\section{Pulse selectivity and induction times inferred from film loss}

\subsection{Model and conventions}

A model TEOS oxide (film 1) and a model thermal oxide (film 2) are exposed to pulses of hydrogen fluoride vapour. Within a pulse, film $i$ loses no thickness until its induction time $t_i$ has passed; from then on it etches at the steady rate $r_i$. Between pulses both films are fully reset, so that each pulse begins with a new induction period. Neither film is etched through. The loss per pulse of duration $t_{\mathrm p}$ is the integral of the rate over the pulse, and $N$ equal pulses remove
\begin{equation}
D_i(t_{\mathrm p}) = N r_i \max(0,\, t_{\mathrm p}-t_i) .
\label{eq:loss}
\end{equation}
The selectivity is defined as the ratio of the losses, $S=D_1/D_2$. For $t_1<t_2$ and $t_{\mathrm p}>t_2$ it is
\begin{equation}
S(t_{\mathrm p}) = \frac{r_1\,(t_{\mathrm p}-t_1)}{r_2\,(t_{\mathrm p}-t_2)} .
\label{eq:sel}
\end{equation}
For $t_1<t_{\mathrm p}\le t_2$ the numerator of $D_1/D_2$ is positive and the denominator is zero, so the selectivity of the model is infinite. For $t_{\mathrm p}\le t_1$ both losses vanish and the ratio is undefined. Differentiating Eq.~(\ref{eq:sel}) gives
\begin{equation}
\frac{dS}{dt_{\mathrm p}} = -\,\frac{r_1}{r_2}\,\frac{t_2-t_1}{(t_{\mathrm p}-t_2)^2} < 0 .
\label{eq:slope}
\end{equation}
The selectivity therefore falls steadily beyond $t_2$, towards the limit $r_1/r_2$ for long pulses.

\subsection{Data and problem}

Table~\ref{tab:data} lists the total loss after $N=10$ pulses. The values are made for the exercise and rounded to a tenth of a nanometre. Each entry belongs to a separate sample and is the difference between the thicknesses before and after etching, so a small negative entry is possible. The errors of the entries are independent, with zero mean and standard deviation $\sigma=0.3$ nm, which includes rounding. The pulse durations are taken as free of error.

\begin{table}[h]
\caption{Total loss after all pulses, in nm.}
\label{tab:data}
\begin{tabular}{ccc}
\hline
Pulse duration (s) & TEOS oxide & Thermal oxide \\
\hline
8 & 10.7 & $0.2$ \\
12 & 22.6 & $-0.1$ \\
16 & 35.4 & 2.8 \\
20 & 48.0 & 6.0 \\
24 & 59.7 & 9.8 \\
28 & 72.6 & 13.8 \\
\hline
\end{tabular}
\end{table}

Three things are sought: the rates and induction times with their standard errors; the selectivity at a pulse duration of 18 s; and the pulse duration that gives a selectivity of 12.

\subsection{Rates and induction times}

The first two thermal-oxide entries are smaller in magnitude than $\sigma$ and are assigned to the induction branch of Eq.~(\ref{eq:loss}). All other entries exceed $5\sigma$ and are assigned to the etching branch. The assignment is checked below against the inferred $t_2$.

On the etching branch the loss is a straight line in the pulse duration. Let one film have $n$ entries $y_j$ on this branch, at durations $x_j$ with mean $\bar x$. With
\begin{equation}
u_j=x_j-\bar x, \qquad X=\sum_j u_j^2, \qquad \sum_j u_j=0 ,
\end{equation}
the line is written as $m+k u$, where $k=Nr$ and $m$ is the loss at the mean duration. Setting the derivatives of $\sum_j (y_j-m-ku_j)^2$ with respect to $m$ and $k$ to zero gives two separate equations, because the sum of the $u_j$ vanishes. Their solutions are
\begin{equation}
m=\frac1n\sum_j y_j, \qquad k=\frac1X\sum_j u_j y_j .
\label{eq:fit}
\end{equation}
The line crosses zero at the induction time, hence
\begin{equation}
r=\frac kN, \qquad t=\bar x-\frac mk .
\label{eq:par}
\end{equation}
With six entries for the TEOS oxide and four for the thermal oxide, Eqs.~(\ref{eq:fit}) and (\ref{eq:par}) yield
\begin{itemize}
\item TEOS oxide: $r_1=0.310$ nm/s and $t_1=4.59$ s;
\item thermal oxide: $r_2=0.0920$ nm/s and $t_2=13.20$ s.
\end{itemize}
The inferred $t_2$ lies between the second and third durations of the table, and $t_1$ lies below the first. Both results agree with the assignment of the entries to branches.

The scatter about the lines supplies a second check. For independent errors of standard deviation $\sigma$, the sum of squared residuals divided by $\sigma^2$ has the expected value $n-2$ for each film, which makes 6 for both together. The data give 6.3. For normally distributed errors the standard deviation of this sum is $\sqrt{12}$, so the result lies within one standard deviation of its expected value.

\subsection{How errors in the data carry through}

Equation~(\ref{eq:fit}) is linear in the entries. Independence of their errors gives
\begin{equation}
\mathrm{Var}(m)=\frac{\sigma^2}{n}, \qquad
\mathrm{Var}(k)=\frac{\sigma^2}{X}, \qquad
\mathrm{Cov}(m,k)=\frac{\sigma^2}{nX}\sum_j u_j=0 .
\label{eq:varmk}
\end{equation}
The induction time is a ratio and is expanded to first order in the errors. With $L=\bar x-t=m/k$, the distance over which the line is extrapolated from the mean duration to zero loss,
\begin{equation}
\delta t=-\frac{\delta m}{k}+\frac{L}{k}\,\delta k
=\sum_j w_j\,\delta y_j, \qquad
w_j=\frac1k\left(-\frac1n+\frac{L u_j}{X}\right) .
\label{eq:weights}
\end{equation}
Squaring the weights and summing, with the cross term removed by $\sum_j u_j=0$, gives
\begin{equation}
\mathrm{Var}(t)=\frac{\sigma^2}{k^2}\left(\frac1n+\frac{L^2}{X}\right) .
\label{eq:vart}
\end{equation}
The standard errors are as follows:
\begin{itemize}
\item TEOS oxide: 0.0018 nm/s for $r_1$ and 0.087 s for $t_1$;
\item thermal oxide: 0.0034 nm/s for $r_2$ and 0.36 s for $t_2$.
\end{itemize}
The larger error of $t_2$ reflects the factor $1/k$ in Eq.~(\ref{eq:vart}): a given error in thickness corresponds to a longer time on the slower film.

The weights show which entry matters most. For the thermal oxide, the shortest pulse on the etching branch has $w=-0.99$ s/nm and the longest has $w=0.45$ s/nm. An entry that is too high by $\sigma$ at the shortest of these pulses lowers $t_2$ by 0.30 s.

The first-order expansion can be tested by its next term. The second derivative of $t$ with respect to $k$ is $-2m/k^3$; the second derivative with respect to $m$ is zero, and the mixed one is multiplied by a vanishing covariance. Averaging the second-order terms gives the shift
\begin{equation}
\Delta t=-\frac{m}{k^3}\,\mathrm{Var}(k)=-L\,\frac{\mathrm{Var}(k)}{k^2} .
\label{eq:bias}
\end{equation}
For the thermal oxide its magnitude is 0.012 s, less than a tenth of the standard error of $t_2$.

\subsection{Selectivity at a chosen pulse duration}

At $t_{\mathrm p}=18$ s, Eq.~(\ref{eq:sel}) gives $S=9.39$. Its error follows most directly from the fitted loss $D=m+k(t_{\mathrm p}-\bar x)$, whose two parameters are uncorrelated:
\begin{equation}
\mathrm{Var}(D)=\sigma^2\left[\frac1n+\frac{(t_{\mathrm p}-\bar x)^2}{X}\right] .
\label{eq:vard}
\end{equation}
The two films have independent errors, so to first order
\begin{equation}
\left(\frac{\sigma_S}{S}\right)^2=
\frac{\mathrm{Var}(D_1)}{D_1^2}+\frac{\mathrm{Var}(D_2)}{D_2^2} .
\label{eq:vars}
\end{equation}
This gives $\sigma_S=0.43$.

The same result can be reached from $r$ and $t$ if their covariance is kept. Equations~(\ref{eq:varmk}) and (\ref{eq:weights}) give
\begin{equation}
\mathrm{Cov}(k,t)=\frac{L\sigma^2}{kX} ,
\label{eq:cov}
\end{equation}
which is positive. In $D=k(t_{\mathrm p}-t)$ the two errors then partly cancel, through the term $-2k(t_{\mathrm p}-t)\,\mathrm{Cov}(k,t)$ in the variance. For the thermal oxide at this pulse duration, Eq.~(\ref{eq:vard}) gives a standard error of 0.20 nm in $D_2$. Leaving out the covariance would give 0.37 nm.

As $t_{\mathrm p}$ approaches $t_2$ from above, $D_2$ tends to zero while $\mathrm{Var}(D_2)$ tends to the positive value $k_2^2\,\mathrm{Var}(t_2)$. The relative error in Eq.~(\ref{eq:vars}) therefore grows without bound, and the first-order expansion loses its basis there. In the limit of long pulses the selectivity is $r_1/r_2=3.36$, with a standard error of 0.12 from the two rates.

The selectivity falls towards its long-pulse limit as the pulses lengthen, while the band of one standard error on either side widens sharply as they shorten towards $t_2$. The curves show $S$ and $S\pm\sigma_S$ from Eqs.~(\ref{eq:sel}) and (\ref{eq:vars}) against pulse duration, with the rates fixed at $r_1=0.310$ nm/s and $r_2=0.0920$ nm/s, the induction times at $t_1=4.59$ s and $t_2=13.20$ s, and $\sigma=0.3$ nm.

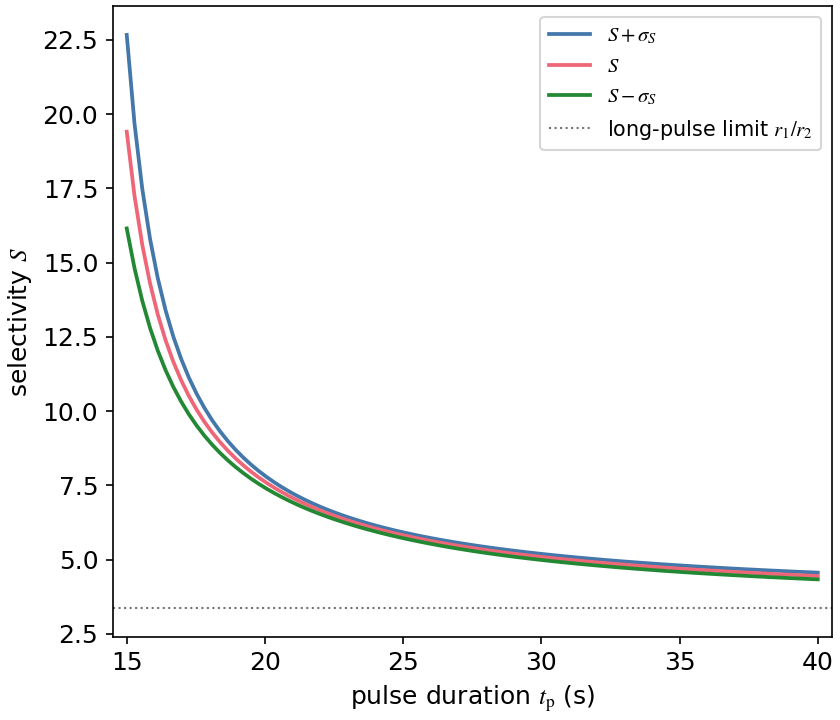

The value of the reset can be stated from the same parameters. One uninterrupted exposure of total duration $Nt_{\mathrm p}$ contains a single induction period per film, and its selectivity is $S(Nt_{\mathrm p})$. By Eq.~(\ref{eq:slope}) this is smaller than $S(t_{\mathrm p})$. For the present data it is 3.54, against 9.39 for the pulses.

\subsection{Pulse duration for a required selectivity}

A finite selectivity $S_*>r_1/r_2$ is reached where $D_1=S_*D_2$. Solving this linear equation gives
\begin{equation}
t_*=\frac{S_*k_2t_2-k_1t_1}{S_*k_2-k_1} .
\label{eq:target}
\end{equation}
Errors in the two lines displace their point of balance. Varying $D_1(t_*)-S_*D_2(t_*)=0$ gives
\begin{equation}
\delta t_*=\frac{\delta D_1-S_*\,\delta D_2}{S_*k_2-k_1} ,
\end{equation}
where $\delta D_i$ is taken at fixed duration $t_*$. Hence
\begin{equation}
\mathrm{Var}(t_*)=\frac{\mathrm{Var}(D_1)+S_*^2\,\mathrm{Var}(D_2)}{(S_*k_2-k_1)^2} ,
\label{eq:vartarget}
\end{equation}
with both variances from Eq.~(\ref{eq:vard}) at $t_{\mathrm p}=t_*$. For $S_*=12$ the result is $t_*=16.55$ s with a standard error of 0.36 s. Since $S$ falls with pulse duration, shorter pulses above $t_2$ exceed the required selectivity.

For infinite selectivity the condition is $t_1<t_{\mathrm p}\le t_2$, and the uncertain upper edge calls for a margin. A setting two standard errors below the inferred $t_2$ is 12.5 s. If the error of $t_2$ is treated as normal, the probability that the estimate exceeds the true induction time by more than this margin is 2.3 per cent. At this setting the TEOS oxide loses 2.44 nm per pulse, with a standard error of 0.016 nm from Eq.~(\ref{eq:vard}) after division by $N$.

\subsection{Errors shared by all entries}

Three kinds of shared error pass through Eqs.~(\ref{eq:fit}) and (\ref{eq:par}) in different ways.
\begin{itemize}
\item A constant added to all pulse durations is added to both induction times. The differences $t_{\mathrm p}-t_i$ are unchanged, and so is the selectivity at a given nominal setting.
\item A common factor on all thicknesses multiplies both rates and leaves the induction times and the selectivity unchanged.
\item A constant $b$ added to all thickness losses leaves $k$ unchanged, raises $m$ by $b$ and shifts each induction time by $-b/k_i$. The slower film is shifted more. At a fixed pulse duration on the etching branch of both films, the ratio of the fitted losses becomes $(D_1+b)/(D_2+b)$, so this error does not cancel in the selectivity when $D_1$ and $D_2$ differ.
\end{itemize}
The two entries on the induction branch measure $b$ directly, because the model loss there is zero. Their mean is 0.050 nm with a standard error $\sigma/\sqrt2=0.21$ nm, so no offset is resolved. An offset equal to this standard error would shift $t_2$ by 0.23 s in magnitude and $t_1$ by 0.069 s.